Spin-component scaling factors from two-parameter Feenberg stationarity

1. Premises and notation

Let H be a real, spin-free electronic Hamiltonian with one- and two-electron terms, represented in a finite basis of real orthonormal orbitals. The reference Φ₀ is a normalized closed-shell Hartree–Fock determinant built from canonical orbitals, with energy E_HF = ⟨Φ₀|H|Φ₀⟩. The indices i, j label doubly occupied spatial orbitals and a, b label empty ones. Every empty orbital is taken to have a higher orbital energy ε than every occupied one. The integral (pq|rs) is the Coulomb interaction of the orbital product pq with the product rs. We work with states of spin projection M_S = 0 and measure correlation energies from E_HF.

Let F be the sum of the Fock operators of all electrons, and define G = F − ⟨Φ₀|F|Φ₀⟩. Each determinant is an eigenfunction of G. Its eigenvalue is the sum of the energies of the newly filled orbitals minus that of the vacated ones, so GΦ₀ = 0 and G is positive on the excited determinants. We write the Møller–Plesset partition as

H₀ = E_HF + G,   V = H − E_HF − G,   (1)

where the constant in H₀ makes ⟨Φ₀|V|Φ₀⟩ vanish.

By the Slater–Condon rules H does not connect Φ₀ to triple or higher excitations, and by Brillouin's theorem it does not connect Φ₀ to single excitations. The doubly excited determinants form two classes. In the opposite-spin class (os) one α and one β electron are excited; in the same-spin class (ss) two α or two β electrons are excited. With P_os and P_ss the projectors on these classes,

(H − E_HF)Φ₀ = P_os HΦ₀ + P_ss HΦ₀.   (2)

The two projectors are mutually orthogonal and commute with G, because all three operators are diagonal in the determinants. Let X and Y each stand for os or ss, and define

ψ_X = −G⁻¹P_X HΦ₀,   e_X = ⟨Φ₀|H|ψ_X⟩,   (3)

with the inverse taken on the excited determinants. Up to a phase, the coupling of Φ₀ to an opposite-spin double is (ia|jb), and its coupling to a same-spin double with i < j and a < b is (ia|jb) − (ib|ja). With Δ_ijab = ε_a + ε_b − ε_i − ε_j, and with both same-spin cases counted,

e_os = −Σ_ijab (ia|jb)²/Δ_ijab,
e_ss = −(1/2) Σ_ijab [(ia|jb) − (ib|ja)]²/Δ_ijab.   (4)

The sums are unrestricted; the factor 1/2 arises because each of the two spin cases carries 1/4 for lifting the two restrictions. We assume that neither ψ_os nor ψ_ss vanishes, so both e_X are negative.

Equation (3) gives Gψ_Y = −P_Y HΦ₀. Taking the scalar product with ψ_X, which lies in class X, we obtain

⟨ψ_X|G|ψ_Y⟩ = −δ_XY e_X.   (5)

Finally, define two real symmetric matrices indexed by the classes, T_XY = ⟨ψ_X|V|ψ_Y⟩ and A. By (1) and (5) they are related through

A_XY = ⟨ψ_X|H − E_HF|ψ_Y⟩ = T_XY − δ_XY e_X.   (6)

2. The scaled partition

Choose two real, nonzero numbers c_os and c_ss, collected in a column c. Divide the zeroth-order excitation energy of each double by the number belonging to its class, and leave the remaining determinants unchanged:

G_c = G (1 − P_os − P_ss + P_os/c_os + P_ss/c_ss),
H₀(c) = E_HF + G_c,   V_c = H − E_HF − G_c.   (7)

The operator G_c is symmetric and diagonal in the determinants. It annihilates Φ₀ and has no other zero eigenvalue, so nondegenerate Rayleigh–Schrödinger theory applies with Φ₀ as the zeroth-order state. The sum H₀(c) + V_c equals H for every c, and c_os = c_ss = 1 restores (1).

3. The energy through third order

Expand the eigenvalue of H₀(c) + λV_c as E_HF + λE⁽¹⁾ + λ²E⁽²⁾ + … and its eigenfunction as Φ₀ + λΨ₁ + λ²Ψ₂ + …, with ⟨Φ₀|Ψ_n⟩ = 0 for n ≥ 1. The first three powers of λ give

G_cΨ₁ + V_cΦ₀ = E⁽¹⁾Φ₀,
G_cΨ₂ + V_cΨ₁ = E⁽¹⁾Ψ₁ + E⁽²⁾Φ₀,
G_cΨ₃ + V_cΨ₂ = E⁽¹⁾Ψ₂ + E⁽²⁾Ψ₁ + E⁽³⁾Φ₀.   (8)

Projection on Φ₀ yields E⁽¹⁾ = ⟨Φ₀|V_c|Φ₀⟩ = 0, E⁽²⁾ = ⟨Φ₀|V_c|Ψ₁⟩ and E⁽³⁾ = ⟨Φ₀|V_c|Ψ₂⟩. The function Ψ₂ can be eliminated. The first line of (8) says V_cΦ₀ = −G_cΨ₁, so E⁽³⁾ = −⟨Ψ₁|G_c|Ψ₂⟩. The second line, projected on Ψ₁, says ⟨Ψ₁|G_c|Ψ₂⟩ = −⟨Ψ₁|V_c|Ψ₁⟩. Hence

E⁽²⁾ = ⟨Φ₀|V_c|Ψ₁⟩,   E⁽³⁾ = ⟨Ψ₁|V_c|Ψ₁⟩.   (9)

Since G_cΦ₀ = 0, the vector V_cΦ₀ is the right side of (2), whatever the value of c. On class X the inverse of G_c is c_X G⁻¹. The first line of (8) therefore has the solution

Ψ₁ = c_os ψ_os + c_ss ψ_ss,   (10)

and the second-order energy is

E⁽²⁾(c) = c_os e_os + c_ss e_ss.   (11)

Scaling the zeroth-order Hamiltonian thus produces a spin-component-scaled second-order energy.

For the third order, split V_c into H − E_HF and −G_c. By (6) the first part contributes Σ_XY c_X A_XY c_Y. In the second part, the two factors c_X from Ψ₁ meet one factor 1/c_X from G_c, and (5) gives

⟨Ψ₁|G_c|Ψ₁⟩ = Σ_X c_X ⟨ψ_X|G|ψ_X⟩ = −Σ_X c_X e_X.

Subtracting this from the first part leaves

E⁽³⁾(c) = Σ_XY c_X A_XY c_Y + Σ_X c_X e_X.   (12)

Let e be the column with entries e_os and e_ss. At λ = 1 the correlation energy through third order is the quadratic function

W(c) = E⁽²⁾(c) + E⁽³⁾(c) = 2cᵀe + cᵀAc.   (13)

4. The stationarity condition

The eigenvalues of H do not depend on c, whereas the truncated sum W does. Feenberg's condition fixes c by requiring that W share this independence to first order in a change of c. Because A is symmetric, ∂W/∂c_X = 2e_X + 2Σ_Y A_XY c_Y. Setting both derivatives to zero gives the central result,

Σ_Y ⟨ψ_X|H − E_HF|ψ_Y⟩ c_Y = −e_X,   X = os, ss.   (14)

Number the classes in the order os, ss, and mark the stationary point by a star. If det A = A₁₁A₂₂ − A₁₂² is nonzero, Cramer's rule gives

c*_os = (A₁₂e_ss − A₂₂e_os)/det A,
c*_ss = (A₁₂e_os − A₁₁e_ss)/det A.   (15)

These values define a partition of the form (7) provided that neither is zero.

Equation (12) can be written E⁽³⁾ = cᵀ(Ac + e), and the bracket vanishes by (14). Consequently

E⁽³⁾(c*) = 0,   W* = W(c*) = c*_os e_os + c*_ss e_ss = −eᵀA⁻¹e.   (16)

With the factors (15), the spin-component-scaled second-order energy is the whole correlation energy through third order in the scaled partition. By (6), the factors are fixed by five numbers: the two second-order components and the three independent elements of T.

5. One common factor

The unscaled Møller–Plesset energies follow from (11) and (12) with both factors equal to 1. They are E₂ = e_os + e_ss and E₃ = Σ_XY T_XY, so the four elements of A add up to E₃ − E₂. If both factors have a common value γ, equation (13) becomes

W = 2γE₂ + γ²(E₃ − E₂).   (17)

For E₃ ≠ E₂ this is stationary at γ = c_F, with value W_F, where

c_F = E₂/(E₂ − E₃),   W_F = c_F E₂ = E₂²/(E₂ − E₃).   (18)

Dividing the whole of G by γ gives the same result, because Ψ₁ lies among the doubles and the action of G_c on other excitations does not enter (9). For |E₃/E₂| < 1, W_F is the sum of the geometric series E₂ + E₃ + E₃²/E₂ + ….

To see when the second parameter changes the result, define for each class the ratio of third- to second-order energy,

r_X = (Σ_Y T_XY)/e_X.   (19)

For equal factors γ, the two equations (14) reduce with (6) to γ(1 − r_X) = 1. A common value satisfies both if r_os = r_ss, and cannot do so otherwise. The two stationary factors therefore differ when third order changes the two spin components by different fractions.

6. Relation to the CEPA(0) functional

Let P = P_os + P_ss, and let χ be any real combination of doubles. The functional of the coupled electron pair approximation CEPA(0), taken in the space of doubles, is

Λ[χ] = 2⟨χ|H|Φ₀⟩ + ⟨χ|H − E_HF|χ⟩.   (20)

Its first variation is 2⟨δχ|HΦ₀ + (H − E_HF)χ⟩. Stationarity under all variations among the doubles gives the linear equations

P[HΦ₀ + (H − E_HF)χ] = 0,   (21)

and at their solution Λ takes the value E_CEPA = ⟨Φ₀|H|χ⟩.

Now insert χ = c_os ψ_os + c_ss ψ_ss. By (3) the first term of (20) is 2cᵀe, and by (6) the second is cᵀAc. Thus W(c) is the CEPA(0) functional restricted to the plane spanned by ψ_os and ψ_ss. Equation (14) is the projection of (21) on these two vectors.

Suppose in addition that H − E_HF is positive definite within the doubles. Then A is positive definite, since ψ_os and ψ_ss are nonzero and orthogonal. Completing the square in (13) gives

W(c) = W* + (c − c*)ᵀA(c − c*),

so the stationary point is a minimum. The same argument applies to Λ in the full space of doubles and on the line of equal factors. The full space contains the plane, the plane contains the line, and the line contains the point ψ_os + ψ_ss. Enlarging the set cannot raise a minimum, and so

E_CEPA ≤ W* ≤ W_F ≤ E₂ + E₃.   (22)

The expectation value of H − E_HF in the normalized state proportional to Φ₀ + χ is

E_var = Λ[χ]/(1 + ⟨χ|χ⟩).   (23)

The variational principle makes E_var an upper bound to the lowest eigenvalue of H − E_HF. A negative Λ lies below E_var, so this bound does not carry over to W*.

7. Spin of the first-order function

The operators H, G and P commute with the total spin, and Φ₀ is a singlet. Hence ψ_os + ψ_ss = −G⁻¹PHΦ₀ is a singlet and is annihilated by the raising operator S₊. Equation (10) then gives S₊Ψ₁ = (c_ss − c_os)S₊ψ_ss.

A same-spin double has two unpaired β electrons, so S₊ turns it into two determinants, each with a coefficient of unit magnitude (spin is measured in units of ħ). Different same-spin doubles lead to different determinants, and the squared norm of S₊ψ_ss is therefore 2⟨ψ_ss|ψ_ss⟩. With S² = S₋S₊ for M_S = 0,

⟨Ψ₁|S²|Ψ₁⟩ = 2(c_os − c_ss)²⟨ψ_ss|ψ_ss⟩.   (24)

For unequal factors the first-order function is not a pure singlet.

8. Illustration: two lone pairs of the anion in LiF

Treat LiF as closed-shell ions Li⁺ and F⁻, and model two lone pairs of one anion, with all other electrons frozen into the one-electron potential. The model has two equivalent channels k = x, y, each with an occupied orbital k and an empty partner k′. The one-electron Hamiltonian is diagonal, with the value h on x and y and h + D on x′ and y′. For the two-electron integrals we assume the round values

(pp|qq) = J = 7 eV for all p and q, including p = q,
(kk′|kk′) = K = 3 eV,
(xx′|yy′) = L = 1 eV.

Integrals not related to these by permutation symmetry are set to zero. The Fock matrix is then diagonal, with ε_k = h + 3J and ε_k′ = h + D + 4J − K, so the orbital gap is Δ = D + J − K. We assume that Δ equals the fundamental band gap of LiF, 14.2 eV (compiled value, Wing 2021), which gives D = 10.2 eV. The results below belong to this model.

The Hamiltonian conserves the number of electrons of each spin in each channel. The states coupled to Φ₀ thus have four electrons, labelled μ = xα, xβ, yα, yβ, each in its lower or its upper orbital. Let n_μ be the occupation of the upper orbital, and let τ_μ move electron μ from either orbital to the other. With the creation operators kept in the order just listed, τ_μ introduces no sign. The J terms add up to a constant, and

H − E_HF = D Σ_μ n_μ + K(τ_xα τ_xβ + τ_yα τ_yβ) + L(τ_xα + τ_xβ)(τ_yα + τ_yβ).   (25)

Write |μ, ν⟩ for the determinant with electrons μ and ν raised, and form

u = (|xα, xβ⟩ + |yα, yβ⟩)/√2,
v = (|xα, yβ⟩ + |xβ, yα⟩)/√2,
s = (|xα, yα⟩ + |xβ, yβ⟩)/√2.

Here u and v are of the opposite-spin class and s is of the same-spin class. Let q be the determinant with all four electrons raised. Each product of two τ operators raises two electrons, lowers two, or raises one and lowers another. Applying (25) shows that Φ₀, u, v, s, q span an invariant space, in which H − E_HF has the rows

Φ₀:  (0, K√2, L√2, L√2, 0)
u:  (K√2, 2·D, 2·L, 2·L, K√2)
v:  (L√2, 2·L, 2·D, 2·K, L√2)
s:  (L√2, 2·L, 2·K, 2·D, L√2)
q:  (0, K√2, L√2, L√2, 4·D).   (26)

On the doubles G equals 2Δ, so (3) gives ψ_os = −(Ku + Lv)/(Δ√2) and ψ_ss = −Ls/(Δ√2). From (26),

e_os = −(K² + L²)/Δ = −0.704 eV,
e_ss = −L²/Δ = −0.0704 eV,
A₁₁ = [D(K² + L²) + 2KL²]/Δ² = 0.536 eV,
A₁₂ = 2KL²/Δ² = 0.0298 eV,
A₂₂ = DL²/Δ² = 0.0506 eV.

The ratios (19) are r_os = 0.197 and r_ss = −0.141. Third order thus increases the magnitude of the opposite-spin energy and reduces that of the same-spin energy. With N = D²(K² + L²) + 2DKL² − 4K²L², equation (15) gives

c*_os = Δ[D(K² + L²) − 2KL²]/N = 1.279,
c*_ss = Δ[D(K² + L²) − 2K³]/N = 0.640.

Their difference is 2ΔK(K² − L²)/N. It is positive here because N > 0 and the coupling K within a channel exceeds the coupling L between channels. The unscaled third-order energy is E₃ = −0.129 eV, and the common factor (18) is c_F = 1.200.

The coupling L between channels is varied in the figure, which shows c*_os, c*_ss and c_F at fixed K = 3 eV and Δ = 14.2 eV. For weak coupling, as at the value L = 1 eV used above, the opposite-spin factor exceeds 1 and the same-spin factor is well below 1, while c_F stays close to c*_os. The three curves meet at L = K, where the second parameter gains nothing, and for larger L the order of the two factors is reversed.

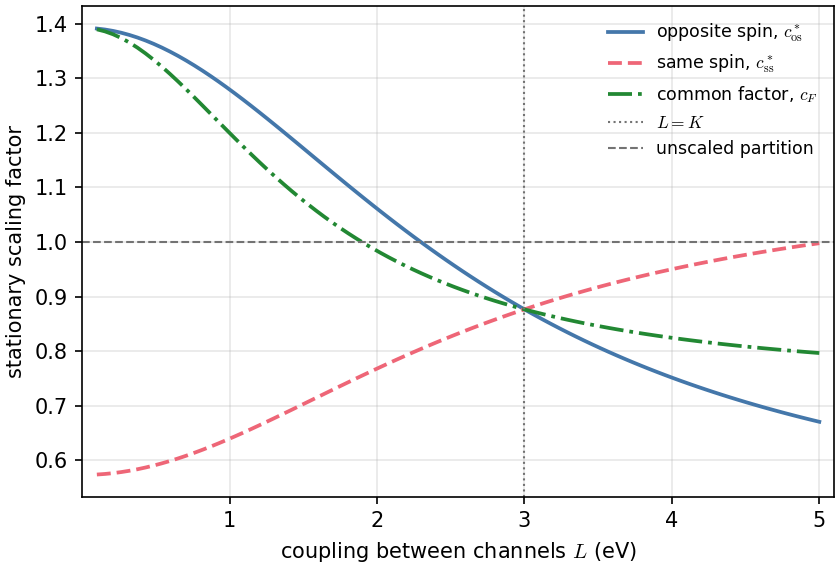

Equation (21) has a solution in the space of u, v and s. It is symmetric in v and s, so their amplitudes are equal, and the two remaining linear equations give

E_CEPA = −[K²(D + K) + 2L²(D − 2·K)]/[D(D + K) − 2L²].

The correlation energies of the model are:

second order, E₂: -0.775 eV
through third order, E₂ + E₃: -0.904 eV
one factor, W_F: -0.929 eV
two factors, W*: -0.946 eV
CEPA(0), E_CEPA: -0.959 eV
lowest eigenvalue of (26): -0.941 eV

The block of (26) belonging to u, v and s is positive definite, with lowest eigenvalue 14.4 eV, and the energies follow the order (22). The second parameter recovers 56 percent of the difference between W_F and E_CEPA. It also gives the first-order function the spin contamination ⟨Ψ₁|S²|Ψ₁⟩ = 0.00203 by (24). The stationary energy W* lies below the lowest eigenvalue. Dividing it by 1 + ⟨Ψ₁|Ψ₁⟩ = 1.042, as in (23), gives E_var = -0.908 eV, which lies above that eigenvalue as the variational principle requires.